\section*{Solute site blocking in boundary electromigration}

\textbf{Claim.} Let segregated Cu occupy a fraction $\theta$ of the sites that control Al transport along an Al grain boundary. The Al mobility is then multiplied by
\begin{equation}
1-\theta=\frac{1}{1+\dfrac{x}{1-x}\,e^{H/kT}},
\label{eq:claim}
\end{equation}
where $x$ is the Cu fraction in the crystal and $H$ the binding energy. At fixed $x$ and temperature-independent $H$, the apparent activation energy of $kT$ times the mobility rises from $Q$ to $Q+\theta H$.

\subsection*{1. Premises and conventions}

\begin{enumerate}
\item \textbf{Sites.} The boundary has $B$ equivalent substitutional sites, the adjoining crystal has $N$. Each site holds one Al atom or one Cu atom.
\item \textbf{Binding.} $H$ is the energy released when a Cu atom on a crystal site and an Al atom on a boundary site change places. $H>0$ means that Cu prefers the boundary. Cu atoms do not interact, and the swap changes no vibrational entropy.
\item \textbf{Equilibrium.} Boundary and crystal exchange Cu until the free energy is minimal. $x$ is the fraction of crystal sites that hold dissolved Cu in this state. Cu in precipitates is not counted in $x$.
\item \textbf{Gates.} A mobile Al atom jumps along a row of positions with spacing $a$. Each jump passes one boundary site, its gate. A gate that holds Al is open, with barrier $Q$. A gate that holds Cu is closed.
\item \textbf{Independence.} At each jump attempt the gate is closed with probability $\theta$, whatever the position of the atom, its past jumps and the direction of the attempt.
\item \textbf{Constants.} $Q$, $a$ and the attempt frequency $\nu$ depend neither on temperature nor on $\theta$.
\end{enumerate}

The mobility $M$ is the mean drift velocity of one mobile Al atom per unit force, in the limit of small force. The number of mobile atoms is not part of $M$. Further, $k$ is Boltzmann's constant and $\beta=1/kT$.

\subsection*{2. Occupancy of the boundary sites}

Let $n$ Cu atoms sit in the boundary and $m$ in the crystal. Their sum $S=n+m$ is fixed. By premise 2 the energy is a constant minus $nH$. The number of arrangements is a product of two binomial coefficients, so the free energy is
\begin{equation}
A(n)=A_0-nH-kT\left[\ln\frac{B!}{n!\,(B-n)!}+\ln\frac{N!}{m!\,(N-m)!}\right].
\label{eq:free}
\end{equation}

Take all the numbers in the factorials as large and use Stirling's formula, $\ln p!\simeq p\ln p-p$. Its derivative with respect to $p$ is $\ln p$. Since $dm/dn=-1$,
\begin{equation}
\frac{dA}{dn}=-H-kT\left[\ln\frac{B-n}{n}+\ln\frac{m}{N-m}\right].
\label{eq:slope}
\end{equation}

A second differentiation gives
\begin{equation}
\frac{d^2A}{dn^2}=kT\left[\frac1n+\frac1{B-n}+\frac1m+\frac1{N-m}\right]>0 .
\label{eq:convex}
\end{equation}
Hence a zero of the slope is the unique minimum. Insert $\theta=n/B$ and $x=m/N$ into \eqref{eq:slope} and set it to zero:
\begin{equation}
\ln\frac{\theta}{1-\theta}=\ln\frac{x}{1-x}+\frac{H}{kT}.
\label{eq:log}
\end{equation}
Exponentiation gives the Langmuir--McLean law,
\begin{equation}
\frac{\theta}{1-\theta}=Y,\qquad Y\equiv\frac{x}{1-x}\,e^{\beta H}.
\label{eq:lm}
\end{equation}

Solve for the occupancy. From $\theta=Y(1-\theta)$ follows $\theta(1+Y)=Y$, so
\begin{equation}
\theta=\frac{Y}{1+Y},\qquad 1-\theta=\frac1{1+Y}.
\label{eq:theta}
\end{equation}
The second expression is the right side of \eqref{eq:claim}. It remains to show that this fraction multiplies the mobility.

\textbf{Half coverage.} $\theta=1/2$ requires $Y=1$. The crystal fraction at which half of the gates are closed is therefore
\begin{equation}
x_{1/2}=\frac1{1+e^{\beta H}} .
\label{eq:half}
\end{equation}
For $H>0$ this is below one half, and at constant $H$ it falls on cooling.

\subsection*{3. From closed gates to mobility}

Apply a force $F$ along the row. In electromigration $F=Z^{*}e\rho j$, with effective charge number $Z^{*}$, elementary charge $e>0$, resistivity $\rho$ and current density $j$. Positive $F$ points along $j$.

Place the saddle point midway between two positions. The force then lowers the forward barrier by $Fa/2$ and raises the backward barrier by the same amount. The attempt rates, counted as crossings that would succeed at an open gate, are
\begin{equation}
\Gamma_{\pm}=\nu\exp\left[-\beta\left(Q\mp\tfrac12Fa\right)\right].
\label{eq:rates}
\end{equation}

In a short time $dt$ the atom attempts a forward jump with probability $\Gamma_+dt$. By premise 5 the gate is open with probability $1-\theta$, independently of the attempt. The probability of a completed forward jump is the product $(1-\theta)\Gamma_+dt$. The same holds backward. A completed jump displaces the atom by $\pm a$, a blocked attempt by zero. The mean velocity is
\begin{equation}
v=a(1-\theta)(\Gamma_+-\Gamma_-)
=2a\nu(1-\theta)\,e^{-\beta Q}\sinh\frac{\beta Fa}{2}.
\label{eq:v}
\end{equation}

For small $F$ the hyperbolic sine tends to its argument. Thus
\begin{equation}
M=\lim_{F\to0}\frac vF=(1-\theta)\,\beta a^2\nu\,e^{-\beta Q}\equiv(1-\theta)M_0 ,
\label{eq:M}
\end{equation}
where $M_0$ is the mobility in the Cu-free boundary. With \eqref{eq:theta} this proves \eqref{eq:claim}. At equal force and temperature, the drift velocities with and without Cu have the same ratio $1-\theta$.

\textbf{Check by diffusion.} At $F=0$ the completed jumps occur at the total rate $2(1-\theta)\nu e^{-\beta Q}$. They have independent directions and squared length $a^2$. In one dimension the diffusion coefficient is half the rate times the squared length:
\begin{equation}
D=(1-\theta)D_0e^{-\beta Q},\qquad D_0=a^2\nu .
\label{eq:D}
\end{equation}
Comparison with \eqref{eq:M} gives $M=D/kT$, the Einstein relation. Blocking enters both sides through the same factor.

\textbf{Where independence enters.} Suppose instead that the gates of a single endless row are frozen, each closed with probability $\theta>0$. The first $p$ gates in one direction are all open with probability $(1-\theta)^p$, which tends to zero as $p$ grows. The atom is then confined between two closed gates, and its long-time drift velocity vanishes. The factor $1-\theta$ thus rests on premise 5 as well as on the mean occupancy: the gates must change their state between attempts, or the paths must offer an equivalent averaging.

\subsection*{4. Apparent activation energy}

The mobility has a factor $1/kT$ in front of its exponential. Remove it by using $D=kTM$ and define
\begin{equation}
Q_{\mathrm{app}}\equiv-\frac{d\ln(kTM)}{d\beta}=-\frac{d\ln D}{d\beta}.
\label{eq:def}
\end{equation}

From \eqref{eq:D} and \eqref{eq:theta},
\begin{equation}
\ln D=\ln D_0-\beta Q-\ln(1+Y).
\label{eq:lnD}
\end{equation}
Differentiate the last term by the chain rule:
\begin{equation}
\frac{d\ln(1+Y)}{d\beta}=\frac{Y}{1+Y}\,\frac{d\ln Y}{d\beta}
=\theta\,\frac{d\ln Y}{d\beta}.
\label{eq:chain}
\end{equation}
At fixed $x$ and constant $H$, \eqref{eq:lm} gives $d\ln Y/d\beta=H$. Therefore
\begin{equation}
Q_{\mathrm{app}}=Q+\theta H .
\label{eq:Qapp}
\end{equation}

\textbf{Sign.} For $H>0$, heating moves Cu from the boundary into the crystal and opens gates. This adds to the thermal rise of the jump rate, so the slope is steeper than $Q$.

\textbf{Limits.} For $Y\to0$ the boundary is clean and $Q_{\mathrm{app}}\to Q$. For $Y\to\infty$, $1-\theta\to1/Y$ and
\begin{equation}
D\to D_0\,\frac{1-x}{x}\,e^{-\beta(Q+H)} .
\label{eq:full}
\end{equation}
Here an open gate costs the energy $H$ needed to return a Cu atom to the crystal. For $H>0$ and $0<\theta<1$ the apparent energy lies between $Q$ and $Q+H$.

\textbf{If $\ln M$ is plotted.} Since $\ln M=\ln\beta+\ln D$, the slope is
\begin{equation}
-\frac{d\ln M}{d\beta}=Q+\theta H-kT .
\label{eq:slopeM}
\end{equation}
The term $-kT$ comes from the factor $1/kT$ and has no connection with blocking.

\textbf{Curvature.} From \eqref{eq:log}, $d\theta/d\beta=\theta(1-\theta)H$, so
\begin{equation}
\frac{dQ_{\mathrm{app}}}{d\beta}=\theta(1-\theta)H^2\ge0 .
\label{eq:curv}
\end{equation}
The apparent energy falls on heating. The plot of $\ln D$ against $\beta$ is curved wherever $H\ne0$ and $0<\theta<1$.

\subsection*{5. The prefactor changes too}

$Q_{\mathrm{app}}$ is a local slope. It must not be inserted into an Arrhenius law that keeps the prefactor $D_0$. Write the tangent at a chosen temperature as $D_{\mathrm t}e^{-\beta Q_{\mathrm{app}}}$. Equality with \eqref{eq:D} at the point of contact requires
\begin{equation}
\frac{D_{\mathrm t}}{D_0}=(1-\theta)\,e^{\theta\beta H}.
\label{eq:pref}
\end{equation}
With the old prefactor the Cu would seem to reduce the mobility by $e^{-\theta\beta H}$. The true factor is $1-\theta$. The ratio of the two is $D_{\mathrm t}/D_0$.

\subsection*{6. Slope over a finite temperature window}

Take two temperatures with $\beta_1<\beta_2$ and the same $x$. The slope of the chord between the two points of $\ln D$ is, by \eqref{eq:lnD},
\begin{equation}
Q_{12}=-\frac{\ln D_2-\ln D_1}{\beta_2-\beta_1}
=Q+\frac{1}{\beta_2-\beta_1}\ln\frac{1+Y_2}{1+Y_1}.
\label{eq:chord}
\end{equation}
Integration of \eqref{eq:chain} turns the logarithm into an area:
\begin{equation}
Q_{12}=Q+\frac{H}{\beta_2-\beta_1}\int_{\beta_1}^{\beta_2}\theta\,d\beta .
\label{eq:mean}
\end{equation}
The chord thus measures $Q$ plus $H$ times the mean occupancy, averaged over $\beta$.

\subsection*{7. What the two conditions on $x$ and $H$ do}

Drop both conditions. Then
\begin{equation}
\frac{d\ln Y}{d\beta}=\frac{d(\beta H)}{d\beta}+\frac1{x(1-x)}\frac{dx}{d\beta}.
\label{eq:general}
\end{equation}
Because $\beta\,d/d\beta=-T\,d/dT$, the first term is $H-T\,dH/dT$. Equation \eqref{eq:chain} gives
\begin{equation}
Q_{\mathrm{app}}=Q+\theta\left[H-T\frac{dH}{dT}+\frac1{x(1-x)}\frac{dx}{d\beta}\right].
\label{eq:Qgen}
\end{equation}

\textbf{Crystal fed by precipitates.} Let $x=x_0e^{-\beta E}$, with constant $x_0$ and solution energy $E>0$, and let $H$ be constant. Then $dx/d\beta=-Ex$ and
\begin{equation}
Q_{\mathrm{app}}=Q+\theta\left[H-\frac{E}{1-x}\right].
\label{eq:solvus}
\end{equation}
Heating now also dissolves Cu, which closes gates. If $E>(1-x)H$, this effect prevails and the apparent energy lies below $Q$. The result $Q+\theta H$ therefore belongs to a fixed dissolved fraction.

\textbf{Response to composition.} At fixed temperature and constant $H$, $d\ln Y/d\ln x=1/(1-x)$. Hence
\begin{equation}
\frac{d\ln M}{d\ln x}=-\frac{\theta}{1-x}.
\label{eq:comp}
\end{equation}
In a dilute crystal the relative loss of mobility per relative increase of $x$ tends to $\theta$. On a nearly full boundary, the mobility thus varies as $1/x$.

\subsection*{8. Numerical illustration: Cu at Al boundaries at 200\,$^\circ$C}

Consider a model Al line with dissolved Cu fraction $x=0.002$. The binding energy $H=0.25$\,eV and the clean-boundary activation energy $Q=0.6$\,eV are assumed. The results are those of the model.

\textbf{Occupancy.} The temperature is 473.15\,K, so $kT=0.04077$\,eV and $\beta H=6.13$. Equations \eqref{eq:lm} and \eqref{eq:theta} give
\begin{equation}
Y=0.922,\qquad \theta=0.480,\qquad 1-\theta=0.520.
\end{equation}
At equal force, Al drifts at 52.0\,\% of its velocity in the Cu-free boundary. By \eqref{eq:half}, half coverage at this temperature needs $x_{1/2}=0.00217$.

\textbf{Activation energy.} The blocking term is $\theta H=0.120$\,eV, hence
\begin{equation}
Q_{\mathrm{app}}=0.720\ \mathrm{eV}.
\end{equation}
The slope of $\ln M$ itself, from \eqref{eq:slopeM}, is 0.679\,eV.

On cooling, the curve with Cu bends away from the clean-boundary line and approaches the steeper line of the limit \eqref{eq:full}. The two lines cross at half coverage, where $1/kT=24.9$\,eV$^{-1}$. Plotted is $D/D_0$ on a logarithmic scale against $1/kT$, with $x=0.002$, $H=0.25$\,eV and $Q=0.6$\,eV held fixed.

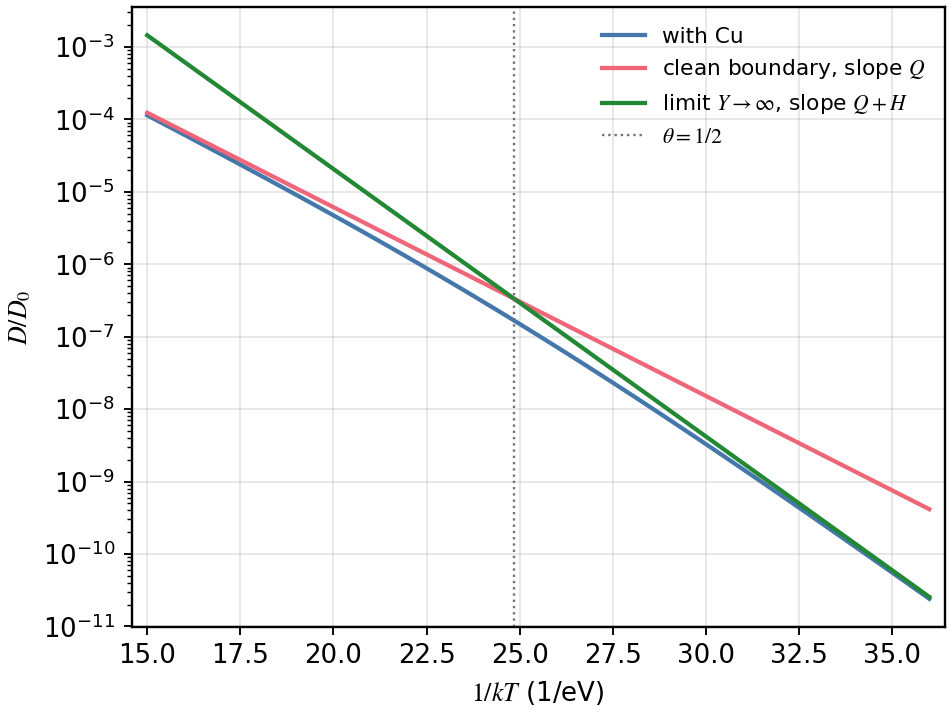

\textbf{Prefactor.} Keeping $D_0$ and inserting $Q_{\mathrm{app}}$ would give the factor $e^{-\theta\beta H}=0.0528$, which is smaller than the true factor 0.520. The tangent prefactor \eqref{eq:pref} restores it with $D_{\mathrm t}/D_0=9.86$.

\textbf{Window.} With the same $x$, the chord \eqref{eq:chord} between 180 and 220\,$^\circ$C has the slope $Q_{12}=0.721$\,eV.